# Drift velocity of a superlattice miniband

## Conventions and premises

- $e>0$ is the elementary charge; the electron has charge $-e$. The growth axis is $z$. The electric field has magnitude $F\ge 0$ and points along $-z$, so the force on an electron is $+eF$ along $+z$. Velocities are counted positive along $+z$.
- The electrons occupy one miniband, $E(k)=\frac{\Delta}{2}(1-\cos kd)$, with width $\Delta$, period $d$ and $-\pi/d\le k\le\pi/d$. The energy of the in-plane motion is additive. Transfer to other minibands is excluded.
- The field is uniform and steady. The electrons are non-degenerate. Collisions restore the Boltzmann distribution at lattice temperature $T$ with a constant relaxation time $\tau$, at fixed electron density.
- Abbreviations: $\theta=kd$, $\omega=eFd/\hbar$, $x=\omega\tau$, $a=\Delta/(2k_BT)$, $v_0=\Delta d/(2\hbar)$.

## Problem 1. Motion without collisions

Find the velocity $v(k)$, the effective mass at $k=0$, and the path of an electron that starts at $k=0$, $z=0$ at time $t=0$ and does not collide.

**Solution.** The group velocity is

$$v(k)=\frac1\hbar\frac{dE}{dk}=v_0\sin kd .$$

The inverse mass is the curvature of the band divided by $\hbar^2$:

$$\frac1{m_0}=\frac1{\hbar^2}\frac{d^2E}{dk^2}\Big|_{k=0}=\frac{\Delta d^2}{2\hbar^2}.$$

The force law $\hbar\,dk/dt=eF$ gives $\theta(t)=\omega t$. Integrating $v_0\sin\omega t$ gives

$$z(t)=\frac{v_0}{\omega}(1-\cos\omega t)=\frac{\Delta}{2eF}(1-\cos\omega t).$$

The electron oscillates with period $2\pi/\omega$ over a distance $\Delta/(eF)$. Its velocity averages to zero over a period, so without collisions there is no steady drift.

## Problem 2. Equilibrium averages

Let $f_0(\theta)$ be the equilibrium distribution over the miniband, normalised to $\int_{-\pi}^{\pi}f_0\,d\theta=1$. Find the averages of $\sin\theta$, $\cos\theta$ and $\sin^2\theta$, and show that the average of $\cos\theta$ grows with $a$.

**Solution.** The in-plane Boltzmann factor is independent of $\theta$ and cancels in the normalisation. The constant $\Delta/2$ in the energy cancels too. With the modified Bessel functions

$$I_n(a)=\frac1\pi\int_0^\pi e^{a\cos\theta}\cos n\theta\,d\theta ,\qquad n=0,1,2,\dots$$

the distribution is

$$f_0(\theta)=\frac{e^{a\cos\theta}}{2\pi I_0(a)} .$$

It is even, so $\langle\sin\theta\rangle_0=0$. The cosine average is

$$C\equiv\langle\cos\theta\rangle_0=\frac{I_1(a)}{I_0(a)} .$$

For the third average use $\sin\theta\,e^{a\cos\theta}=-\frac1a\frac{d}{d\theta}e^{a\cos\theta}$ and integrate by parts. The boundary terms vanish, leaving

$$\langle\sin^2\theta\rangle_0=\frac{C}{a}.$$

Differentiating $C$ with respect to $a$ produces a variance:

$$\frac{dC}{da}=\langle\cos^2\theta\rangle_0-C^2=1-\frac Ca-C^2>0 .$$

Two limits follow. For $a\to0$, expanding the exponential to first order gives $C\to a/2$. For $a\to\infty$, the weight gathers at $\theta=0$ and $C\to1$. At fixed $\Delta$, cooling therefore raises $C$ towards 1.

## Problem 3. Drift velocity from the Boltzmann equation

Write the steady Boltzmann equation for the normalised distribution $f(\theta)$ in the field and derive the drift velocity.

**Solution.** The field changes $k$ and leaves the in-plane wave vector alone. With constant $\tau$, the in-plane equilibrium factor can be split off, and what remains is

$$\frac{eF}{\hbar}\frac{\partial f}{\partial k}=-\frac{f-f_0}{\tau}
\quad\Longrightarrow\quad
x\frac{df}{d\theta}=f_0-f .$$

Multiply by $\sin\theta$ and integrate over one period. Since $f$ is periodic, integration by parts has no boundary term:

$$-x\langle\cos\theta\rangle=-\langle\sin\theta\rangle .$$

Multiply by $\cos\theta$ and do the same:

$$x\langle\sin\theta\rangle=C-\langle\cos\theta\rangle .$$

These two equations close. Their solution is

$$\langle\cos\theta\rangle=\frac{C}{1+x^2},\qquad
\langle\sin\theta\rangle=\frac{Cx}{1+x^2}.$$

The drift velocity is $v=v_0\langle\sin\theta\rangle$:

$$\boxed{\,v(F)=\frac{\Delta d}{2\hbar}\,\frac{I_1(\Delta/2k_BT)}{I_0(\Delta/2k_BT)}\,\frac{\omega\tau}{1+\omega^2\tau^2},\qquad \omega=\frac{eFd}{\hbar}\,}$$

## Problem 4. The distribution itself

Problem 3 used a periodic solution $f$ without constructing it. Find it as a Fourier series, show that it is unique for $x>0$, and find its limit for $x\to\infty$.

**Solution.** The equilibrium distribution has the series

$$f_0=\frac1{2\pi}\Big[1+2\sum_{n\ge1}C_n\cos n\theta\Big],\qquad C_n=\frac{I_n(a)}{I_0(a)} .$$

The equation $x f'+f=f_0$ is linear, so each harmonic can be treated alone. For the source $\cos n\theta$ the periodic response is

$$g_n=\frac{\cos n\theta+nx\sin n\theta}{1+n^2x^2},$$

because in $g_n+xg_n'$ the sine terms cancel and the cosine terms add to $\cos n\theta$. Hence

$$f=\frac1{2\pi}\Big[1+2\sum_{n\ge1}C_n\,g_n(\theta)\Big].$$

Two solutions could differ by a multiple of $e^{-\theta/x}$, which is not periodic. The solution is therefore unique.

The velocity contains $\sin\theta$ alone, so the harmonic $n=1$ fixes the drift, in agreement with Problem 3. For $x\to\infty$ every $g_n$ tends to zero and $f\to1/(2\pi)$: the miniband becomes uniformly filled, and the positive and negative velocities cancel.

## Problem 5. The same velocity from free flights

Treat collisions as random events at rate $1/\tau$, each of which draws a new $\theta$ from $f_0$. Derive $v(F)$ by following the electrons since their last collision.

**Solution.** This process has the gain term $f_0/\tau$ and the loss term $f/\tau$, so it obeys the equation of Problem 3. Let the last collision lie a time $u\tau$ in the past. The probability density of $u$ is $e^{-u}$. An electron that started at $\theta_0$ is now at $\theta_0+xu$. Averaging over $\theta_0$ with $\langle\sin\theta_0\rangle_0=0$ gives

$$\langle\sin(\theta_0+xu)\rangle_0=C\sin xu .$$

Averaging over the flight times gives

$$v=v_0C\int_0^\infty e^{-u}\sin xu\,du=v_0C\,\frac{x}{1+x^2}.$$

The two factors now have separate origins. $C$ comes from the thermal spread of starting points, and $x/(1+x^2)$ comes from the interruption of the Bloch oscillation by collisions.

## Problem 6. Low-field mobility

Find $\mu_0=\lim_{F\to0}v/F$ and confirm it through the diffusion coefficient.

**Solution.** For $x\to0$, $v\to v_0Cx$ with $x=eFd\tau/\hbar$. Hence

$$\mu_0=\frac{e\tau\Delta d^2}{2\hbar^2}\,C=\frac{e\tau}{m_0}\,C .$$

The thermal occupation of states away from the miniband bottom lowers the mobility below $e\tau/m_0$ by the factor $C<1$.

For the check, set $F=0$. A velocity persists until the first collision, after which its average is zero. The velocity correlation is therefore $\langle v^2\rangle_0e^{-t/\tau}$, and its time integral is the diffusion coefficient:

$$D=\tau\langle v^2\rangle_0=\tau v_0^2\,\frac Ca .$$

The Einstein relation for non-degenerate carriers gives $\mu_0=eD/(k_BT)$. Inserting $a=\Delta/(2k_BT)$ and $v_0$ reproduces the result above.

In the narrow-band limit $\Delta\ll k_BT$, $C\to a/2$ gives

$$\mu_0\to\frac{e\tau\Delta^2d^2}{8\hbar^2k_BT}.$$

At constant $\tau$ this mobility falls as $1/T$.

## Problem 7. Peak velocity and negative differential conductivity

Locate the maximum of $v(F)$, find the sign of the differential mobility $\mu_d=dv/dF$, and find its most negative value.

**Solution.** For $x>0$ write $v=v_0C/(x+1/x)$. The denominator has its minimum, 2, at $x=1$. The peak is therefore at

$$F_p=\frac{\hbar}{ed\tau},\qquad v_p=\frac{\Delta d}{4\hbar}\,C .$$

The peak field is independent of $\Delta$ and $T$ at given $\tau$. The peak velocity is independent of $\tau$.

With $x=F/F_p$ the derivative is

$$\mu_d=\mu_0\,\frac{1-x^2}{(1+x^2)^2}.$$

It is positive for $F<F_p$ and negative for $F>F_p$. At fixed electron density $n$ the differential conductivity for a uniform field is $en\mu_d$, so it is negative beyond the peak.

The derivative of $\mu_d$ is proportional to $x(x^2-3)$. The most negative value is therefore at $F=\sqrt3\,F_p$, where $\mu_d=-\mu_0/8$.

The form $x+1/x$ is unchanged when $x$ is replaced by $1/x$. Each velocity below the peak is therefore reached at two fields, $F$ and $F_p^2/F$.

## Problem 8. Why the velocity falls: energy balance

Compute the mean miniband energy in the field and use it to explain the decrease of $v$ beyond the peak.

**Solution.** From Problem 3,

$$\langle E\rangle=\frac\Delta2\Big(1-\frac{C}{1+x^2}\Big).$$

At $F=0$ this is $E_0=\frac\Delta2(1-C)$. The excess is

$$\langle E\rangle-E_0=\frac{\Delta C}{2}\,\frac{x^2}{1+x^2}=eFv\,\tau .$$

The power $eFv$ supplied by the field equals the power $(\langle E\rangle-E_0)/\tau$ lost in collisions.

As $F$ grows, $\langle E\rangle$ rises towards the miniband centre $\Delta/2$. The power that collisions remove is thus bounded by $\Delta C/(2\tau)$. The velocity therefore stays below a limit that falls as $1/F$:

$$v<\frac{\Delta C}{2eF\tau}.$$

The low-field line gives a second bound, $v<\mu_0F$. The two bounds cross at $F=F_p$, and their reciprocals add up to the reciprocal of the drift velocity:

$$\frac1v=\frac1{\mu_0F}+\frac{2eF\tau}{\Delta C}.$$

For $F>F_p$ the second term grows faster with $F$ than the first one falls, so $v$ decreases.

## Problem 9. A GaAs/AlAs superlattice

A GaAs/AlAs superlattice has $d=$ 6 nm and $\Delta=$ 50 meV at $T=$ 300 K. Take an assumed relaxation time $\tau=$ 10⁻¹³ s. Find the peak field, the peak velocity and the low-field mobility. Tabulate $v$ and $\mu_d$ at three fields. Find the second field with the same velocity as the lowest of them, and the peak velocity at 77 K with $\Delta$ and $\tau$ unchanged.

**Solution.**

*Miniband quantities.* The thermal energy is 25.9 meV, so $a=$ 0.967 and $C=I_1(a)/I_0(a)=$ 0.435. The largest group velocity in the miniband is $v_0=$ 2.28 × 10⁷ cm/s. The mass at the miniband bottom is $m_0=$ 0.0847 free-electron masses.

*Peak.* The formulas of Problem 7 give

- $F_p=$ 11.0 kV/cm,
- $v_p=$ 4.95 × 10⁶ cm/s.

The peak field rests on the assumed $\tau$ and is the model's. Doubling $\tau$ would halve $F_p$ and leave $v_p$ as it is.

*Mobility.* The low-field value is $\mu_0=$ 903 cm²/(V s), which is proportional to the assumed $\tau$.

*Table.* With $x=F/F_p$:

| $F$ (kV/cm) | $x$ | $v$ (cm/s) | $\mu_d$ (cm²/(V s)) |
|---|---|---|---|
| 5 | 0.456 | 3.74 × 10⁶ | 490 |
| 20 | 1.82 | 4.18 × 10⁶ | −112 |
| 40 | 3.65 | 2.53 × 10⁶ | −54.3 |

The first field lies below the peak. The other two lie beyond it, and their differential mobility is negative.

*Second field.* The velocity at 5 kV/cm returns at $F_p^2/F=$ 24.1 kV/cm, on the falling branch.

*State of the electrons at the peak.* The energy drop per period is $eF_pd=\hbar/\tau=$ 6.58 meV, which is smaller than $\Delta$. A collision-free oscillation would extend over $\Delta/(eF_pd)=$ 7.60 periods. The mean miniband energy has risen from 14.1 meV at zero field to 19.6 meV.

*Cooling.* At 77 K, $a=$ 3.77 and $C=$ 0.854. The peak stays at the same field, because $\tau$ and $d$ are unchanged. The peak velocity becomes 9.73 × 10⁶ cm/s, larger by the factor 1.96, which is the ratio of the two values of $C$.

Cooling from 300 K to 77 K is shown in the plot of $v(F)$ at these two temperatures, with $d=$ 6 nm, $\Delta=$ 50 meV and $\tau=$ 10⁻¹³ s held fixed. The velocity is higher at the lower temperature for every $F>0$, while both curves peak at the same field $F_p$ and fall beyond it.

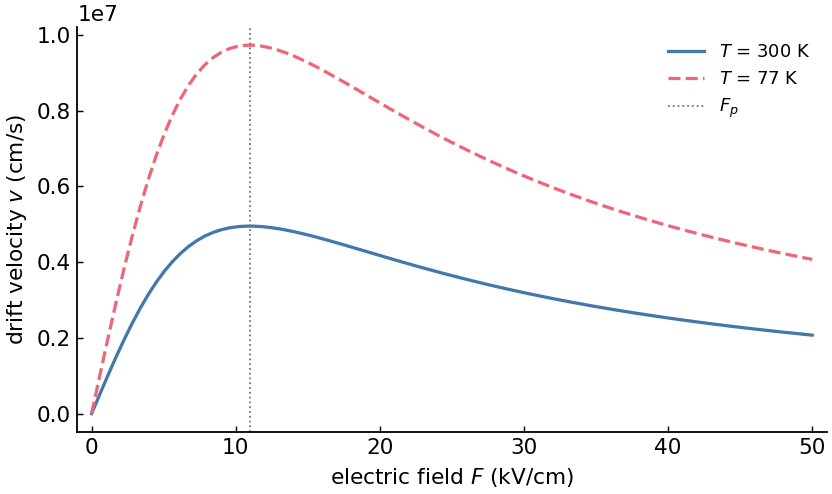

